Question: Why does an oblique dark soliton in a polariton flow have this depth, and what happens to it where the density decays?

I am modelling a polariton fluid downstream of a pump spot. It runs along x, faster than its local speed of sound, and its density n falls with distance from the spot. A straight dark line stands still in the flow at an angle a to the velocity v. I was given these relations for it:

    n_min/n = cos²(φ/2) = (v sin a / c_s)²
    w = ħ / (m c_s √(1 − n_min/n))

Here φ is the phase jump across the line and w is its width. Where do they come from? I would like two derivations that do not lean on each other. I also wonder what the falling density does. With c_s dropping, does the line fade, or does it bend?

My model has an assumed polariton mass of 5 × 10⁻⁵ electron masses. At my first station the interaction energy gn is 0.3 meV, the speed is 1.6 × 10⁶ m/s and the angle is 20°. At a second station further down the line, n is 0.5 times its first value.

Answer

In short: the ratio of the flow component normal to the line, v sin a, to the local sound speed c_s fixes the relative depth and the phase jump. If both sides of the line carry the same outer flow, the line bends towards the flow direction and keeps its relative depth.

SETUP AND CONVENTIONS

Take a scalar polariton field ψ with a parabolic dispersion of mass m and a repulsive interaction g > 0. Outside the pump spot, and over a patch small enough for n and v to be treated as constant and for loss to be left out, it obeys the Gross-Pitaevskii equation

    iħ ∂ψ/∂t = −½(ħ²/m) ∇²ψ + g|ψ|²ψ.

n is the density beside the line, and c_s = √(gn/m) is the local sound speed. The angle a is acute. The unit vector N = (sin a, −cos a) is normal to the line, so the flow crosses the line along N with speed v sin a. Along the line it has the component v cos a.

The phase jump φ is the phase gained on crossing the line along N, over and above the phase that the uniform flow would gain on the same path.

I measure lengths in ξ = ħ/(m c_s), speeds in c_s, energies in gn = m c_s² and times in ħ/(gn). The coordinate along N is z = (x sin a − y cos a)/ξ, a prime means d/dz, and

    M = v sin a / c_s.

The density divided by n is called ρ. It depends on z alone and tends to 1 on both sides.

FIRST DERIVATION: DENSITY AND VELOCITY

Step 1. Conservation laws.

Write ψ as an amplitude times a phase factor. The velocity is ħ/m times the gradient of the phase, so it has no curl. Since it depends on z alone, its component along the line cannot change with z and stays at v cos a. Let u be the component along N, in units of c_s.

For a stationary state, the imaginary part of the Gross-Pitaevskii equation is the continuity equation (ρu)' = 0. Far from the line ρ = 1 and u = M, so

    ρu = M.

With A = √ρ, the real part is

    −½A''/A + u²/2 + ρ = M²/2 + 1.

The right-hand side is the value of the left-hand side far away. The kinetic energy of the motion along the line is the same on both sides and has cancelled.

Step 2. First integral.

Insert u = M/A² and solve for A'':

    A'' = M²/A³ + 2(A³ − A) − M²A.

Multiply by A', integrate and double:

    A'² = −M²/A² + A⁴ − (M² + 2)A² + C.

Far away A = 1 and A' = 0, which gives C = 2M² + 1. Since ρ' = 2AA', multiplication by 4ρ turns this into

    ρ'² = 4[ρ³ − (M² + 2)ρ² + (2M² + 1)ρ − M²]
        = 4(1 − ρ)²(ρ − M²).

Step 3. Minimum density.

A localised structure leaves ρ = 1 and comes back to it, so ρ' must vanish somewhere between. Above ρ = 1 this cannot happen when M ≤ 1, because the right-hand side is positive there. When M > 1, the right-hand side is negative both just below and just above ρ = 1, so the density cannot leave 1 at all. Below ρ = 1 the factor ρ − M² must not be negative, which requires M < 1, and the turning point is

    ρ_min = n_min/n = M² = (v sin a / c_s)².

Step 4. Profile and width.

Put the minimum at z = 0 and define q by q² = ρ − M², with q negative before the minimum and positive after it. Then ρ' = 2qq', and the first integral becomes

    q' = 1 − ρ = (1 − M²) − q².

Its solution through q = 0 at z = 0 is

    q = √(1 − M²) tanh(√(1 − M²) z),

and therefore

    ρ = 1 − (1 − M²) sech²(√(1 − M²) z).

The argument of sech is the distance from the line divided by w, so

    w = ξ/√(1 − M²) = ħ/(m c_s √(1 − n_min/n)).

Step 5. Phase jump.

In these units the phase gradient along N equals u = M/ρ. The uniform flow has the gradient M. The excess, integrated across the line, is

    φ = ∫ M(1/ρ − 1) dz = ∫ M(1 − ρ)/ρ dz.

Since dq = (1 − ρ) dz and ρ = M² + q², this is

    φ = ∫ M dq/(M² + q²),   q from −√(1 − M²) to +√(1 − M²),
      = 2 arctan(√(1 − M²)/M)
      = 2 arccos M.

Hence cos(φ/2) = M, which completes

    n_min/n = cos²(φ/2) = (v sin a / c_s)².

For M → 0 the minimum density goes to zero and φ → π. This is the black soliton. At non-zero v it requires a → 0, a line parallel to the flow.

SECOND DERIVATION: A PATH IN THE COMPLEX PLANE

This route does not use the density equation or its first integral. It looks at the curve that the complex field draws as one crosses the soliton.

Step 1. Go along with the fluid.

The Gross-Pitaevskii equation is Galilean invariant. In the frame of the fluid the background is at rest, and the line moves against N with speed M. Its motion along itself changes nothing. With the chemical potential of the background removed, the scaled field χ obeys

    i ∂χ/∂τ = −½ ∂²χ/∂z² + (|χ|² − 1)χ.

A line moving towards negative z without changing shape has χ = Φ(z + Mτ). From here on z stands for z + Mτ, and

    iMΦ' = −½Φ'' + (|Φ|² − 1)Φ.

Φ tends to a constant of modulus 1 at each end. In the complex plane it therefore draws a path from one point of the unit circle to another. The angle between these two points is φ, because the phase of the uniform flow has been removed.

Step 2. A variational principle.

Define

    E = ∫ [½|Φ'|² + ½(1 − |Φ|²)²] dz,
    S = ½ ∫ Im(Φ*Φ') dz.

S is the area swept by the line from the origin to Φ, counted positive for anticlockwise motion. Vary Φ by δΦ that vanishes at both ends, and integrate by parts:

    δE = 2 ∫ Re{δΦ* [−½Φ'' + (|Φ|² − 1)Φ]} dz,
    δS = ∫ Im(δΦ*Φ') dz.

Because Re(δΦ* iMΦ') = −M Im(δΦ*Φ'), the equation of Step 1 is equivalent to

    δ(E + 2MS) = 0.

Step 3. Separate the path from the pace.

Let W = 1 − |Φ|². Completing the square gives the identity

    E = ∫ W|Φ'| dz + ½ ∫ (|Φ'| − W)² dz.

The first integral is ∫ W|dΦ|, the length of the path with weight W. It depends on the path and not on the pace at which z runs through it. The same is true of S. The second integral is quadratic in |Φ'| − W, so its first variation vanishes when |Φ'| = W everywhere.

It is therefore sufficient to find a path that makes

    J = ∫ W|dΦ| + 2MS

stationary, and then to run through it at the pace |Φ'| = W.

Step 4. Try a chord.

Write Φ = X + iY. Take the chord X = d of the unit circle, traversed upwards from Y = −b to Y = b, with b = √(1 − d²). Deform it to X = d + εh(Y), with h = 0 at both ends. A displacement along the chord merely relabels its points, so sideways displacements are sufficient. Then

    J = ∫ [(1 − X² − Y²)√(1 + (dX/dY)²) + M(X − Y dX/dY)] dY.

The square root differs from 1 at order ε². The terms of order ε are

    δJ = ε ∫ [−2·d·h + M(h − Y dh/dY)] dY.

Integration by parts turns −∫ Y (dh/dY) dY into +∫ h dY, so

    δJ = 2ε(M − d) ∫ h dY.

This vanishes for every h if and only if

    d = M.

The soliton is a chord of the unit circle, and its distance from the centre is the normal speed of the flow in units of c_s.

Step 5. Read off the result.

The point of the chord nearest the origin has |Φ| = d, so n_min/n = d² = M². The ends of the chord are seen from the centre under the angle φ, and half of this angle has the cosine d, so cos(φ/2) = M. Together,

    n_min/n = cos²(φ/2) = (v sin a / c_s)².

The pace |Φ'| = W reads Y' = b² − Y², hence Y = b tanh(bz) and

    Φ = M + i√(1 − M²) tanh(√(1 − M²) z).

The scale of the tanh is 1/√(1 − M²) in units of ξ, which is again w = ħ/(m c_s √(1 − n_min/n)). For M → 0 the chord becomes a diameter. It passes through Φ = 0, and its ends are opposite each other, so φ = π.

WHAT EACH ROUTE ASSUMES

Both routes assume:
- one scalar field, a parabolic dispersion and a local repulsive interaction;
- a straight line in a patch where n and v are constant and gain and loss are left out;
- a structure that is stationary in the laboratory frame, with the same density and velocity far away on both sides.

The first route also assumes:
- a density that vanishes nowhere, since it divides by ρ. The black soliton enters as the limit M → 0.

In return it covers every localised density profile under these premises. It shows that such a profile must be a dip and that M < 1 is required.

The second route also assumes:
- Galilean invariance, which the parabolic dispersion supplies;
- a straight path in the complex plane as a trial form. The variation confirms that the chord is a solution, but does not by itself exclude other paths.

In return it has no difficulty at zero density, so it includes the black soliton directly.

Neither route decides whether the stationary soliton is stable.

YOUR DECAYING FLOW

The condition M < 1 means sin a < c_s/v. In a supersonic flow the line must therefore lie inside the Mach angle arcsin(c_s/v). At your first station:

    c_s = 1.03 × 10⁶ m/s
    Mach angle = 39.9°
    M = v sin a / c_s = 0.533
    n_min/n = 0.284
    φ = 116°
    w = 2.66 µm

To go further down the line, apply the result patch by patch. I add three premises: the variation of n and v is slow on the scale w, the outer flow on both sides is the same function v(x) directed along x, and no pump or reservoir acts there.

First, the phase jump. On each side the phase of the outer flow is the integral of m v(x)/ħ over x, plus a constant. The two sides have the same integral, so their phases differ by a constant. That constant is φ, up to whole turns. Hence φ is the same all along the line, and so are M = cos(φ/2) and n_min/n. The line keeps its relative depth.

Second, the speed. Loss adds a term −iħγψ/2 to the right-hand side of the Gross-Pitaevskii equation, with γ the decay rate of the density. In a stationary flow this term enters the continuity equation, d(nv)/dx = −γn, and leaves the real part untouched. Dropping the term with the curvature of √n in the outer flow, one has

    ½mv² + gn = constant.

With subscripts 1 and 2 for the stations and f = n₂/n₁, this gives

    v₂² = v₁² + 2c₁²(1 − f),   c₂ = c₁√f.

Third, the angle. Constant M = v sin a / c_s means

    sin a₂ = sin a₁ · (c₂/c₁) · (v₁/v₂).

For f < 1 both factors are below 1, so the angle shrinks and the line bends towards the flow. At your second station:

    c_s = 7.26 × 10⁵ m/s
    v = 1.90 × 10⁶ m/s
    a = 11.7°
    n_min/n = 0.284, as before
    w = 3.77 µm

The width has grown by the factor 1/√f, because w is proportional to 1/c_s at constant M.

A line that stayed straight at 20° would have v₂ sin a₁ / c₂ = 0.895 at the second station. It would then need n_min/n = 0.802 and a phase jump of 52.9°. That contradicts the constant φ, so under these premises the line bends and does not fade relative to the fluid beside it. Its absolute minimum density n_min does fall, in proportion to n.

The plot below shows the soliton angle and the local Mach angle against n₂/n₁, with the polariton mass held at 5 × 10⁻⁵ electron masses and the first station held at gn = 0.3 meV, v = 1.6 × 10⁶ m/s and a = 20°. The soliton bends towards the flow as the density falls and stays inside the Mach angle. A line kept straight would meet the Mach angle at n₂/n₁ = 0.42, and below that density no stationary soliton could lie along it.

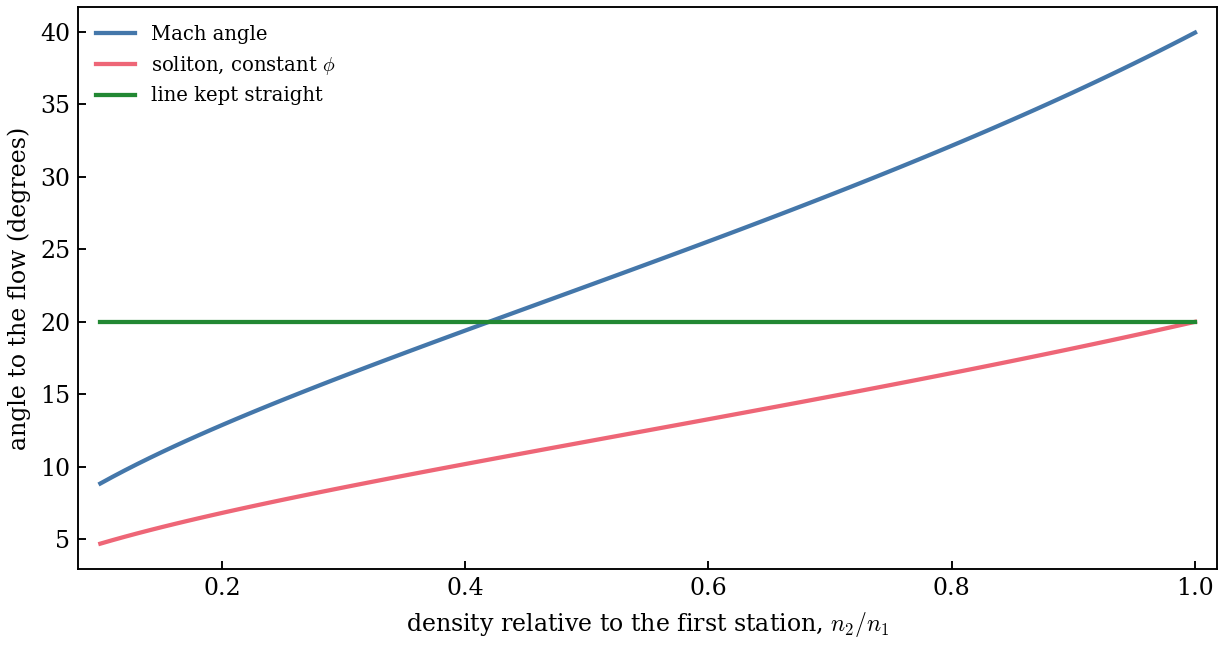

